## Question

A thermoelectric leg has its hot end held at a fixed temperature, and a Peltier junction cools the other end. When the current is switched on suddenly, the junction starts to cool at once, while the Joule heat builds up in the whole leg.

1. Starting from thermal equilibrium, how cold does the junction get, and when, if this happens before the far end of the leg matters?
2. Suppose the leg already runs at the steady current that gives the lowest steady temperature, and I multiply that current by $P>1$. How far below the steady minimum does the junction go?

I would like every step, and numbers for a Bi–Sb leg at 100 K.

## Answer

If the Peltier heat is evaluated at the junction's starting temperature, both cases are the same diffusion problem: a constant extra heat flux is drawn from the surface, and a constant extra heat source acts in the bulk. For a semi-infinite leg the surface term of this problem grows as $\sqrt t$ and the bulk term as $t$, so cooling comes first and heating overtakes it.

### Premises and conventions

- The leg occupies $0<x<L$ and conducts heat along $x$, with no loss through its sides. The cold junction is at $x=0$.
- The resistivity $\rho$, thermal conductivity $\kappa$, heat capacity per volume $c$ and Seebeck coefficient are constants. With a constant Seebeck coefficient there is no Thomson heat in the leg.
- $\alpha>0$ is the magnitude of the Seebeck difference between leg and contact metal. The current density $J>0$ flows in the direction for which the junction at $x=0$ absorbs heat, at the rate $\alpha T(0,t)J$ per area.
- The junction has no heat capacity, no contact resistance and no outside heat load.
- The end $x=L$ is held at $T_h$.

I write $D=\kappa/c$ and $Z=\alpha^2/(\rho\kappa)$.

Energy conservation in the leg and at the junction gives

$$c\,\frac{\partial T}{\partial t}=\kappa\frac{\partial^2T}{\partial x^2}+\rho J^2,\qquad \kappa\frac{\partial T}{\partial x}\Big|_{0}=\alpha T(0,t)J,\qquad T(L,t)=T_h .$$

The second equation says that the heat conducted towards the junction, $\kappa\,\partial T/\partial x$, supplies the Peltier heat.

### Step 1: the steady minimum

For a constant current, integrating $\kappa T''=-\rho J^2$ twice from the cold end, where $T=T_c$, gives

$$T(x)=T_c+\frac{\alpha T_cJ}{\kappa}x-\frac{\rho J^2}{2\kappa}x^2 .$$

Setting $T(L)=T_h$ yields

$$\frac{\kappa}{L}(T_h-T_c)=\alpha T_cJ-\tfrac12\rho J^2L .$$

Differentiate with respect to $J$, with $T_h$ fixed, and collect terms:

$$\Big(\alpha J+\frac{\kappa}{L}\Big)\frac{dT_c}{dJ}=\rho JL-\alpha T_c .$$

The derivative vanishes at

$$J_0=\frac{\alpha T_c}{\rho L}.$$

Differentiating once more at such a point gives $(\alpha J_0+\kappa/L)\,T_c''=\rho L>0$. Every stationary point is therefore a minimum, and a smooth function cannot have two minima without a maximum between them, so there is one. Inserting $J_0$ in the balance gives

$$T_h-T_c=\tfrac12ZT_c^2,\qquad T_c=\frac{\sqrt{1+2ZT_h}-1}{Z}.$$

From here on $T_c$ denotes this steady minimum.

### Step 2: one problem for both starts

Let $\theta(x,t)$ be the temperature minus its profile just before $t=0$. Subtracting the equations of the initial state leaves

$$c\,\theta_t=\kappa\,\theta_{xx}+g,\qquad \kappa\,\theta_x(0,t)=q+h\,\theta(0,t),\qquad \theta(L,t)=0,\qquad \theta(x,0)=0 .$$

**Equilibrium start.** The leg is at $T_0=T_h$ and the current steps from 0 to $J$. Then

$$q=\alpha T_0J,\qquad g=\rho J^2,\qquad h=\alpha J .$$

**Pulse start.** The current steps from $J_0$ to $PJ_0$. The new Peltier heat is $\alpha PJ_0(T_c+\theta)$ and the old one was $\alpha J_0T_c$, so

$$q=\alpha T_c(P-1)J_0,\qquad g=\rho(P^2-1)J_0^2,\qquad h=\alpha PJ_0 .$$

The linearization consists in dropping $h\theta$: the Peltier heat is evaluated at the starting temperature of the junction. Step 6 puts this term back.

### Step 3: solving for the junction temperature

Take the Laplace transform $\Theta(x,s)=\int_0^\infty e^{-st}\theta\,dt$ and set $p=\sqrt{cs/\kappa}$. With $h\theta$ dropped,

$$\kappa\Theta''-cs\,\Theta=-\frac gs,\qquad \kappa\Theta'(0)=\frac qs,\qquad \Theta(L)=0 .$$

The solution is

$$\Theta=\frac{g}{cs^2}\left[1-\frac{\cosh px}{\cosh pL}\right]-\frac{q}{\kappa ps}\,\frac{\sinh p(L-x)}{\cosh pL}.$$

The bracket has zero slope at $x=0$ and vanishes at $x=L$. The second term has slope $q/(\kappa s)$ at $x=0$ and also vanishes at $x=L$. Because $\kappa p^2=cs$, the hyperbolic functions solve the homogeneous equation and the constant $g/(cs^2)$ supplies the source.

At the junction

$$\Theta(0,s)=\frac{g}{cs^2}\left[1-\frac1{\cosh pL}\right]-\frac{q}{\sqrt{\kappa c}\,s^{3/2}}\tanh pL .$$

In the semi-infinite limit $1/\cosh pL\to0$ and $\tanh pL\to1$. The transforms of $t$ and $2\sqrt{t/\pi}$ are $s^{-2}$ and $s^{-3/2}$, so

$$\boxed{\;\theta(0,t)=-2q\sqrt{\frac{t}{\pi\kappa c}}+\frac{g\,t}{c}\;}$$

**Why $t\ll L^2/D$ is the condition.** Expand the length-dependent factors:

$$\frac1{\cosh pL}=2\sum_{n\ge0}(-1)^ne^{-(2n+1)pL},\qquad \tanh pL=1+2\sum_{n\ge1}(-1)^ne^{-2npL}.$$

For $k=1,2$ the function with transform $e^{-a\sqrt s}/s^{1+k/2}$ is $(4t)^{k/2}E_k\big(a/2\sqrt t\big)$, where

$$E_k(z)=\frac{2}{\sqrt\pi}\int_0^\infty\frac{v^k}{k!}\,e^{-(v+z)^2}dv\;\le\;e^{-z^2}E_k(0).$$

The inequality holds because $(v+z)^2\ge v^2+z^2$. Since $E_k$ decreases with $z$, each correction is an alternating sum of shrinking terms and is bounded by its first term. The leading exponentials correspond to $z=L/\sqrt{4Dt}$ for the Joule part and twice that for the Peltier part. Hence the finite length changes each of the two parts of $\theta(0,t)$ by at most the fraction

$$2\,e^{-L^2/(4Dt)} .$$

### Step 4: the minimum

With $u=\sqrt t$ the boxed result is a parabola, $-2Au+Bu^2$, where $A=q/\sqrt{\pi\kappa c}$ and $B=g/c$. Completing the square,

$$-2Au+Bu^2=B\Big(u-\frac AB\Big)^2-\frac{A^2}{B},$$

so the minimum and its time are

$$\theta_{\min}=-\frac{q^2}{\pi\kappa g},\qquad t_{\min}=\frac{c\,q^2}{\pi\kappa g^2}.$$

At that moment the Peltier part is $-2A^2/B$ and the Joule part is $+A^2/B$: Joule heat has cancelled half of the Peltier cooling.

### Step 5: the two results

**From equilibrium**, with $q=\alpha T_0J$ and $g=\rho J^2$:

$$\delta T(0,t)=-2\alpha T_0J\sqrt{\frac{t}{\pi\kappa c}}+\frac{\rho J^2t}{c},$$

$$\boxed{\;\delta T_{\min}=-\frac{ZT_0^2}{\pi}\quad\text{at}\quad t_{\min}=\frac{ZT_0^2\,c}{\pi\rho J^2}\;}$$

The current cancels from the depth because $q^2$ and $g$ both scale as $J^2$. A larger current reaches the same depth sooner.

**From the optimal steady state**, with $q=\alpha T_c(P-1)J_0$ and $g=\rho(P^2-1)J_0^2$:

$$\theta_{\min}=-\frac{\alpha^2T_c^2(P-1)^2J_0^2}{\pi\kappa\rho(P^2-1)J_0^2},$$

and since $P^2-1=(P-1)(P+1)$,

$$\boxed{\;\theta_{\min}=-\frac{ZT_c^2}{\pi}\,\frac{P-1}{P+1}\;}$$

The time follows from $t_{\min}=cq^2/(\pi\kappa g^2)$ and $J_0=\alpha T_c/(\rho L)$:

$$t_{\min}=\frac{ZT_c^2\,c}{\pi\rho J_0^2(P+1)^2}=\frac{L^2}{\pi D(P+1)^2}.$$

The exponent in the finite-length bound is then $L^2/(4Dt_{\min})=\pi(P+1)^2/4$, so a larger $P$ makes the semi-infinite limit better satisfied. As $P$ grows, the drop rises towards $ZT_c^2/\pi$.

### Step 6: what the linearization costs

The full condition $\kappa\theta_x(0,t)=q+h\theta(0,t)$ is still linear in $\theta$, so the semi-infinite problem can be solved with it. Try $\Theta=g/(cs^2)-Ae^{-px}$, where $A$ is now a constant to be fixed. The boundary condition gives

$$A=\frac{q/s+hg/(cs^2)}{\kappa p+h},$$

and therefore, with $b=h/\sqrt{\kappa c}$,

$$\Theta(0,s)=-\frac{q}{\sqrt{\kappa c}}\,\frac{1}{s(\sqrt s+b)}+\frac gc\,\frac{1}{s^{3/2}(\sqrt s+b)} .$$

Let $F(y)=e^{y^2}\operatorname{erfc}y$ and $y=b\sqrt t$. The function $F(b\sqrt t)$ has the transform $1/[\sqrt s(\sqrt s+b)]$. Dividing this by $s$ integrates over time, and $F'=2yF-2/\sqrt\pi$ gives

$$\int_0^tF(b\sqrt{t'})\,dt'=\frac1{b^2}\Big[F(y)-1+\frac{2y}{\sqrt\pi}\Big].$$

This inverts the second term. For the first, $\frac1{s(\sqrt s+b)}=\frac1b\Big[\frac1s-\frac1{\sqrt s(\sqrt s+b)}\Big]$, which inverts to $(1-F)/b$. Altogether

$$\theta(0,t)=-U\,[1-F(y)]+W\Big[F(y)-1+\frac{2y}{\sqrt\pi}\Big],\qquad U=\frac qh,\quad W=\frac{g\kappa}{h^2}.$$

Setting the derivative with respect to $y$ to zero gives the condition for the minimum,

$$y\,F(y)=\frac{1}{\sqrt\pi}\,\frac{U}{U+W}.$$

It has one root, because $yF(y)=\frac1{\sqrt\pi}\int_0^\infty e^{-m-m^2/(4y^2)}dm$ rises steadily from 0 to $1/\sqrt\pi$.

The two starts have

$$\text{equilibrium: }U=T_0,\;W=\frac1Z;\qquad \text{pulse: }U=\frac{P-1}{P}T_c,\;W=\frac{P^2-1}{P^2Z}.$$

For $U/W\to0$ the root tends to $y=U/(W\sqrt\pi)$. With $F=1-2y/\sqrt\pi+y^2+\dots$ the minimum tends to $-U^2/(\pi W)$, which reproduces both boxed depths. They are thus the leading order in $ZT_0$ and $ZT_c$ respectively.

The sign of the correction is also fixed. While $\theta(0,t)<0$, the term $h\theta$ reduces the heat drawn from the leg, so the junction is warmer than the linearized solution says. In the semi-infinite limit, the linearized depth is therefore an upper bound on the drop.

### Numerical illustration: a Bi–Sb leg at 100 K

Take a model Bi–Sb leg with these assumed constants:

- $\alpha$ = 1.5 × 10⁻⁴ V/K
- $\rho$ = 1.5 × 10⁻⁶ Ω m
- $\kappa$ = 3 W/(m K)
- $c$ = 1.2 × 10⁶ J/(m³ K)

The leg is 5 mm long and its hot end is at 100 K. The model then has $Z$ = 0.00500 K⁻¹, $ZT_0$ = 0.500 and $L^2/D$ = 10.0 s.

**Step from equilibrium.** Switch on $J$ = 1000 A/cm² with the whole leg at 100 K. The boxed formulas give a drop $ZT_0^2/\pi$ = 15.9 K at $t_{\min}$ = 0.127 s.

**Pulse on the optimal steady current.** Step 1 gives $T_c$ = 82.8 K, a steady cooling of 17.2 K, at $J_0$ = 166 A/cm². Now multiply the current by $P$ = 3. The linearized extra drop is 5.46 K, reached 0.199 s after the pulse begins.

The finite-length fraction $2e^{-L^2/(4Dt_{\min})}$ is 5.9 × 10⁻⁹ for the first case and 7.0 × 10⁻⁶ for the second, so both minima lie in the semi-infinite regime.

Solving the condition of Step 6 for the same leg shows the effect of the falling junction temperature on the Peltier heat:

| Start | Linearized drop (K) | Time (s) | Drop with $h\theta$ kept (K) | Time (s) |
|---|---|---|---|---|
| Equilibrium | 15.9 | 0.127 | 12.5 | 0.0940 |
| Pulse | 5.46 | 0.199 | 4.65 | 0.163 |

The linearized formulas overstate the drop by 27 % and 17 % respectively. With $h\theta$ kept, the pulse takes the junction of this model leg from 82.8 K to a lowest temperature of 78.2 K.

Compared with the linearized solution, the one with $h\theta$ kept has a shallower and earlier minimum for both starts. The curves show the junction temperature relative to its starting value in the semi-infinite limit, for the model leg with its hot end at 100 K. The equilibrium start is a step to $J$ = 1000 A/cm², and the pulse start multiplies $J_0$ by $P$ = 3.

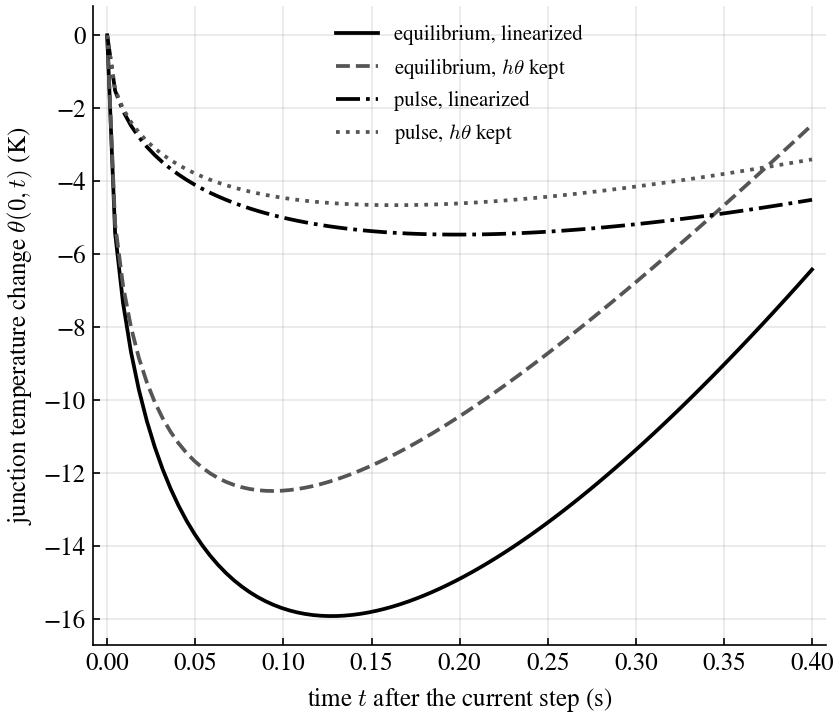

